\section*{Which roughness factor gives the width of a copper--tantalum interface, and how well is that width then known?}

I have five X-ray reflectances of a single buried interface, with copper on the side of incidence and tantalum below. The values were made for the exercise and are rounded as data are. Each is the ratio of reflected to incident flux, both taken inside the copper. The wave is s-polarised, its vacuum wavelength is $\lambda=0.154$ nm, and $\theta$ is the grazing angle in vacuum, before the beam enters the copper.

\begin{center}
\begin{tabular}{ccc}
$i$ & $\theta_i$ (degrees) & $R_i$ \\ \hline
1 & $0.6$ & $2.40 \times 10^{-2}$ \\
2 & $1.0$ & $5.21 \times 10^{-4}$ \\
3 & $1.4$ & $5.61 \times 10^{-5}$ \\
4 & $1.8$ & $7.35 \times 10^{-6}$ \\
5 & $2.2$ & $9.42 \times 10^{-7}$
\end{tabular}
\end{center}

Each $\ln R_i$ has an independent random error $\varepsilon=0.03$. The common intensity scale is uncertain by $\eta=0.05$ in $\ln R$, and the zero of the angle by $\delta\theta=0.005$ degrees. The metals are to be modelled as non-absorbing half-spaces, with an assumed critical wavevector $K_1=0.28$ nm$^{-1}$ for the copper and an assumed uncertainty $\delta K=0.003$ nm$^{-1}$ of that value. All these uncertainties are standard deviations and are independent of one another. Neither the optical contrast nor the rms width $\sigma$ of the interface is given.

Should I multiply the Fresnel amplitude by $\exp(-2k_1k_2\sigma^2)$ or by $\exp(-2k_1^2\sigma^2)$, where $k_1$ and $k_2$ are the normal wavevectors on the two sides? Where do these factors come from, what width do the data give, and how do the errors carry through?

\section*{Answer}

For an interface that the wave sees as a laterally averaged profile, use the first one, the N\'evot--Croce factor. The second, the Debye--Waller factor, is its limit far above the critical angle for a narrow interface. Both follow from one pair of matching conditions, and they differ in which amplitude is held fixed during the average.

\subsection*{Model and conventions}

Let $z$ point along the normal from the copper (medium 1) into the tantalum (medium 2), and take the time dependence $e^{-i\omega t}$. With $k_0=2\pi/\lambda$, define the critical wavevector $K_j$ of each medium through its refractive index, $n_j^2=1-K_j^2/k_0^2$. The tangential wavevector $k_0\cos\theta$ is conserved, so the normal wavevectors obey
\begin{equation}
k_1^2=k_0^2\sin^2\theta-K_1^2,\qquad k_2^2=k_1^2-\Delta,\qquad \Delta=K_2^2-K_1^2 .
\label{eq:k}
\end{equation}
The unknowns are the contrast $\Delta$ and the width $\sigma$. The critical angle of the interface is the angle at which $k_2=0$. Three premises complete the model:

\begin{enumerate}
\item The local position $h$ of the interface has a Gaussian distribution with zero mean and standard deviation $\sigma$. Angular brackets denote the average over $h$.
\item The specular wave obeys the wave equation of the laterally averaged permittivity.
\item The contrast is positive, and the interface is narrow in the sense $\Delta\sigma^2\ll1$.
\end{enumerate}

The fraction of medium 2 at depth $z$ is then the average of a unit step $\Theta$,
\begin{equation}
f(z)=\langle\Theta(z-h)\rangle=\frac12\left[1+\operatorname{erf}\frac{z}{\sqrt2\,\sigma}\right],
\end{equation}
and the electric field $\psi(z)$ of the s-polarised wave satisfies
\begin{equation}
\psi''+k_1^2\psi=\Delta\,f(z)\,\psi .
\label{eq:wave}
\end{equation}
We want the solution that tends to $Ae^{ik_1z}+Be^{-ik_1z}$ deep in medium 1 and to $Ce^{ik_2z}$ deep in medium 2. The reflection amplitude, referred to the plane $z=0$, is $r=B/A$, and the reflectance is $R=|r|^2$.

\subsection*{Matching the averaged fields}

Start with a sharp step at $z=h$. Continuity of $\psi$ and $\psi'$ there requires
\begin{equation}
\begin{aligned}
A_he^{ik_1h}+B_he^{-ik_1h}&=Ce^{ik_2h},\\
k_1\left(A_he^{ik_1h}-B_he^{-ik_1h}\right)&=k_2Ce^{ik_2h},
\end{aligned}
\end{equation}
with the solution
\begin{equation}
A_h=C\,\frac{k_1+k_2}{2k_1}\,e^{-i(k_1-k_2)h},\qquad
B_h=C\,\frac{k_1-k_2}{2k_1}\,e^{i(k_1+k_2)h}.
\label{eq:step}
\end{equation}
For $h=0$ their ratio is the Fresnel amplitude
\begin{equation}
r_F=\frac{k_1-k_2}{k_1+k_2}=\frac{\Delta}{(k_1+k_2)^2}.
\label{eq:fresnel}
\end{equation}

Now return to the graded profile. Equation \eqref{eq:wave} can be rewritten as $\psi''+k_2^2\psi=-\Delta(1-f)\psi$, which with the condition deep in medium 2 is the integral equation
\begin{equation}
\psi(z)=Ce^{ik_2z}-\Delta\int_z^\infty\frac{\sin k_2(z'-z)}{k_2}\,[1-f(z')]\,\psi(z')\,dz' .
\end{equation}
Insert the transmitted wave under the integral. For real $k_2$ the magnitude of the kernel is at most $z'-z$. At the mean interface, $z=0$, the first correction to the transmitted wave is therefore at most
\begin{equation}
|C|\,\Delta\int_0^\infty z'\,[1-f(z')]\,dz'=|C|\,\frac{\Delta\sigma^2}{4}.
\label{eq:bound}
\end{equation}
This is where premise 3 enters: we take $\psi=Ce^{ik_2z}$ on the right side of \eqref{eq:wave}, whose factor $f$ cuts off the medium-1 side of the transition zone.

With that replacement the right side is a known source, $\Delta\,C\,\langle\Theta(z-h)\rangle e^{ik_2z}$. For a single step the source $\Delta\,C\,\Theta(z-h)e^{ik_2z}$ produces the sharp-step field with amplitudes \eqref{eq:step}. By linearity, the averaged source produces the average of these fields \emph{at fixed transmitted amplitude} $C$. The Gaussian average $\langle e^{iqh}\rangle=e^{-q^2\sigma^2/2}$, valid for complex $q$ as well, gives
\begin{equation}
\begin{aligned}
A=\langle A_h\rangle&=C\,\frac{k_1+k_2}{2k_1}\,e^{-(k_1-k_2)^2\sigma^2/2},\\
B=\langle B_h\rangle&=C\,\frac{k_1-k_2}{2k_1}\,e^{-(k_1+k_2)^2\sigma^2/2}.
\end{aligned}
\end{equation}
Since $(k_1+k_2)^2-(k_1-k_2)^2=4k_1k_2$, the ratio is the N\'evot--Croce result
\begin{equation}
r=r_F\,\exp(-2k_1k_2\sigma^2).
\label{eq:nc}
\end{equation}
Below the critical angle, with $k_1$ real and $k_2$ imaginary, the exponential is a pure phase and $|r_F|=1$. Thus \eqref{eq:nc} gives $|r|=1$ there, as flux conservation demands of the non-absorbing averaged medium.

\subsection*{The Debye--Waller limit}

Suppose instead that the interface consists of flat terraces, each reflecting the same incident wave on its own, and that their amplitudes are added. Now $A$ is held fixed. Equation \eqref{eq:step} gives $B_h/A_h=r_Fe^{2ik_1h}$, whose average is
\begin{equation}
r_{\mathrm{DW}}=r_F\,\exp(-2k_1^2\sigma^2).
\label{eq:dw}
\end{equation}
Using $k_1-k_2=\Delta/(k_1+k_2)$, the two amplitudes are related by
\begin{equation}
\frac{r}{r_{\mathrm{DW}}}=\exp\left(\frac{2k_1\Delta\sigma^2}{k_1+k_2}\right)\longrightarrow\exp(\Delta\sigma^2)\qquad(k_1^2\gg\Delta).
\label{eq:ratio}
\end{equation}
Far above the critical angle the two factors thus have the same dependence on angle. What remains is a constant, which is close to one by premise 3. In this sense \eqref{eq:nc} becomes the Debye--Waller amplitude factor \eqref{eq:dw}, and the reflectance becomes $r_F^2\exp(-4k_1^2\sigma^2)$.

\subsection*{Inverting the data}

Write $s=\sigma^2$. The limit just found, together with $r_F\approx\Delta/(4k_1^2)$ from \eqref{eq:fresnel}, gives
\begin{equation}
16k_1^4R\approx\Delta^2e^{-4k_1^2s}.
\end{equation}
The logarithm of the left side is linear in $k_1^2$: the slope fixes the width, and the intercept fixes the contrast. Points 3 and 5 yield the first estimates $\sigma\approx0.61$ nm and $\Delta\approx0.054$ nm$^{-2}$.

To use all five points, take the logarithm of the full reflectance for real $k_2$,
\begin{equation}
m(\Delta,s)=2\ln r_F-4k_1k_2s .
\label{eq:model}
\end{equation}
The random errors of the $\ln R_i$ are equal, so we minimise $\chi^2=\sum_ie_i^2/\varepsilon^2$ with the residuals $e_i=\ln R_i-m_i$. From $\partial k_2/\partial\Delta=-1/(2k_2)$, the sensitivities of each point to the parameters $\ln\Delta$ and $s$ are
\begin{equation}
a=\Delta\frac{\partial m}{\partial\Delta}=\frac{2k_1}{k_2}(1+\Delta s),\qquad
b=\frac{\partial m}{\partial s}=-4k_1k_2 .
\label{eq:ab}
\end{equation}
At the minimum, $\sum_ib_ie_i=0$ and $\sum_ia_ie_i=0$. Put $v_i=\ln(R_i/r_{F,i}^2)$, so that $e_i=v_i-b_is$. The first condition is linear in $s$, and the second then becomes one equation for $\Delta$:
\begin{equation}
s(\Delta)=\frac{\sum_ib_iv_i}{\sum_ib_i^2},\qquad
\sum_i\frac{k_{1,i}}{k_{2,i}}\,v_i+4s(\Delta)\sum_ik_{1,i}^2=0 .
\label{eq:normal}
\end{equation}
Solving it numerically near the first estimate gives
\begin{equation}
\Delta=0.0502\ \mathrm{nm}^{-2},\qquad \sigma=0.601\ \mathrm{nm}.
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$i$ & $k_1$ (nm$^{-1}$) & $k_2$ (nm$^{-1}$) & fitted $R$ & $e_i$ \\ \hline
1 & $0.323$ & $0.232$ & $0.0238$ & $0.009$ \\
2 & $0.655$ & $0.615$ & $5.41 \times 10^{-4}$ & $-0.037$ \\
3 & $0.957$ & $0.930$ & $5.49 \times 10^{-5}$ & $0.021$ \\
4 & $1.251$ & $1.230$ & $7.20 \times 10^{-6}$ & $0.021$ \\
5 & $1.541$ & $1.525$ & $9.57 \times 10^{-7}$ & $-0.016$
\end{tabular}
\end{center}

The minimum is $\chi^2=2.92$ for three degrees of freedom. The solution is consistent with premise 3: $\Delta\sigma^2=0.018$, and the bound \eqref{eq:bound} is $0.45$\,\% of the transmitted amplitude. The fitted contrast implies $K_2=0.359$ nm$^{-1}$ and a critical angle of $0.504$ degrees. All five angles lie above it, as \eqref{eq:model} requires.

The plot below shows $16k_1^4R$ on a logarithmic scale against $k_1^2$, for the data and for the fit with $\Delta=0.0502$ nm$^{-2}$ and $\sigma=0.601$ nm. A sharp interface of the same contrast would level off at $\Delta^2$, whereas the data fall nearly along the straight line $\Delta^2e^{-4k_1^2\sigma^2}$, whose slope measures the width. Towards the critical angle the fit and the first point rise well above that line, mainly because $r_F$ there exceeds its high-angle form $\Delta/(4k_1^2)$.

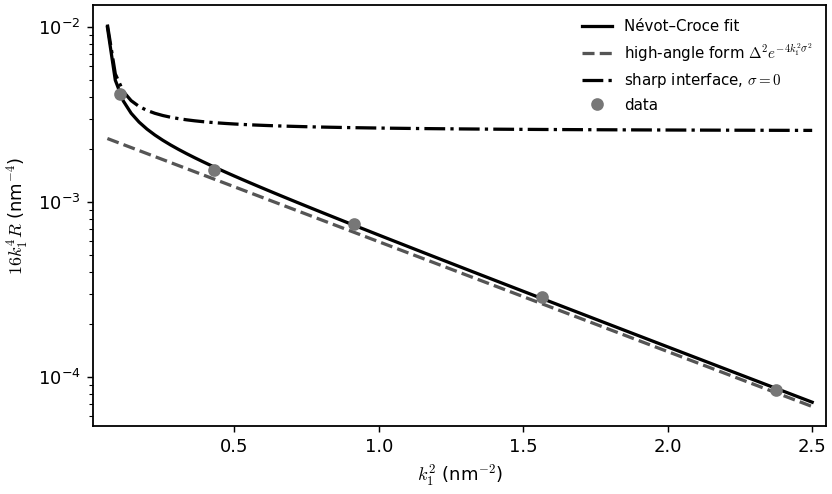

\subsection*{How the errors carry through}

Let the data change by small amounts $\delta y_i$, where $y_i=\ln R_i$. Linearise the model in the parameters about the fit, holding $a_i$ and $b_i$ fixed, and define
\begin{equation}
S_{aa}=\sum_ia_i^2,\quad S_{ab}=\sum_ia_ib_i,\quad S_{bb}=\sum_ib_i^2,\quad D=S_{aa}S_{bb}-S_{ab}^2 .
\end{equation}
The two conditions for the minimum continue to hold if
\begin{equation}
\begin{aligned}
S_{aa}\,\delta\ln\Delta+S_{ab}\,\delta s&=\sum_ia_i\,\delta y_i,\\
S_{ab}\,\delta\ln\Delta+S_{bb}\,\delta s&=\sum_ib_i\,\delta y_i .
\end{aligned}
\end{equation}
Each parameter therefore moves by a weighted sum of the data errors:
\begin{equation}
\begin{aligned}
\delta\ln\Delta&=\sum_iU_i\,\delta y_i,& U_i&=\frac{S_{bb}a_i-S_{ab}b_i}{D},\\
\delta s&=\sum_iW_i\,\delta y_i,& W_i&=\frac{S_{aa}b_i-S_{ab}a_i}{D}.
\end{aligned}
\label{eq:weights}
\end{equation}
The width moves by $\delta\sigma=\delta s/(2\sigma)$. For your data the weights are as follows.

\begin{center}
\begin{tabular}{cccccc}
$i$ & 1 & 2 & 3 & 4 & 5 \\ \hline
$U_i$ & $0.228$ & $0.139$ & $0.083$ & $0.013$ & $-0.071$ \\
$W_i$ (nm$^2$) & $0.0685$ & $0.0317$ & $0.0005$ & $-0.0393$ & $-0.0885$
\end{tabular}
\end{center}

The two end points have the largest weights in $s$, with opposite signs. Too high a reading at the first angle widens the fitted interface, and too high a reading at the last angle narrows it.

\textbf{Random errors.} Independent errors add in quadrature. From \eqref{eq:weights}, $\sum_iU_i^2=S_{bb}/D$, $\sum_iW_i^2=S_{aa}/D$ and $\sum_iU_iW_i=-S_{ab}/D$. The standard deviations $u$ and the correlation coefficient $\rho$ are then
\begin{equation}
\frac{u_\Delta}{\Delta}=\varepsilon\sqrt{\frac{S_{bb}}{D}},\qquad
u_\sigma=\frac{\varepsilon}{2\sigma}\sqrt{\frac{S_{aa}}{D}},\qquad
\rho=-\frac{S_{ab}}{\sqrt{S_{aa}S_{bb}}}.
\end{equation}
Here $\rho=0.73$. It is positive because $a_i>0$ and $b_i<0$: a larger contrast raises the curve, and a larger width lowers it again.

\textbf{Intensity scale.} If every reading is too high by the factor $e^\eta$, then $\delta y_i=\eta$ and $\delta s=\eta\sum_iW_i$. The weights satisfy $\sum_iW_ia_i=0$, so a scale error would leave the width unchanged if all $a_i$ were equal. By \eqref{eq:ab}, it reaches the width through the variation of $k_1/k_2$ over the measured range.

\textbf{Angle zero and assumed $K_1$.} Both enter through $k_1^2$. Differentiating \eqref{eq:model} at fixed $\Delta$ and $s$, with $\partial k_2/\partial k_1=k_1/k_2$, gives
\begin{equation}
\delta y=-\frac{2\left[1+s(k_1^2+k_2^2)\right]}{k_1k_2}\;\delta(k_1^2).
\end{equation}
If the true angle exceeds the recorded one by $\delta\theta$ (in radians here), and the true $K_1$ exceeds the assumed one by $\delta K$, then \eqref{eq:k} gives
\begin{equation}
\delta(k_1^2)=k_0^2\sin2\theta\;\delta\theta-2K_1\,\delta K .
\end{equation}
Each of these errors shifts all five points together, so its contributions are summed with their signs in \eqref{eq:weights}.

In the resulting budget, a signed entry is the fitted minus the true value for an error of one standard deviation in the direction just stated. The four sources are independent and combine in quadrature.

\begin{center}
\begin{tabular}{lcc}
source & error of $\Delta$ (\%) & error of $\sigma$ (nm) \\ \hline
random errors & $\pm0.87$ & $\pm0.0031$ \\
intensity scale & $1.96$ & $-0.0011$ \\
angle zero & $-2.47$ & $-0.0031$ \\
assumed $K_1$ & $1.26$ & $0.0026$ \\ \hline
combined & $\pm3.51$ & $\pm0.0051$
\end{tabular}
\end{center}

For the contrast, each of the three common errors exceeds the random one, and the angle zero contributes most. For the width from this two-parameter fit, the three common errors combine in quadrature to $0.0041$ nm.

\subsection*{Fitting the Debye--Waller factor instead}

By \eqref{eq:ratio}, the two models differ in $\ln R$ by nearly the constant $2\Delta s$ at high angles, where $a\approx2$. A fit with \eqref{eq:dw} should therefore absorb the difference mainly in the contrast, raising $\ln\Delta$ by about $\Delta s=0.018$.

Repeating the minimisation with $-4k_1^2s$ in place of $-4k_1k_2s$ raises $\ln\Delta$ by $0.016$ and changes $\sigma$ by $-0.0005$ nm. The shift of the contrast exceeds its random error but stays within its combined error, and the shift of the width is smaller than its random error. The new minimum, $\chi^2=2.85$, differs from the previous one by less than one. These data thus do not decide between the two factors; the choice of \eqref{eq:nc} rests on premise 2.

With the N\'evot--Croce factor, for two non-absorbing half-spaces with the assumed $K_1$ and a narrow Gaussian interface, the parameters of the model are
\begin{equation}
\sigma=(0.601\pm0.005)\ \mathrm{nm},\qquad
\Delta=(0.0502\pm0.0018)\ \mathrm{nm}^{-2}.
\end{equation}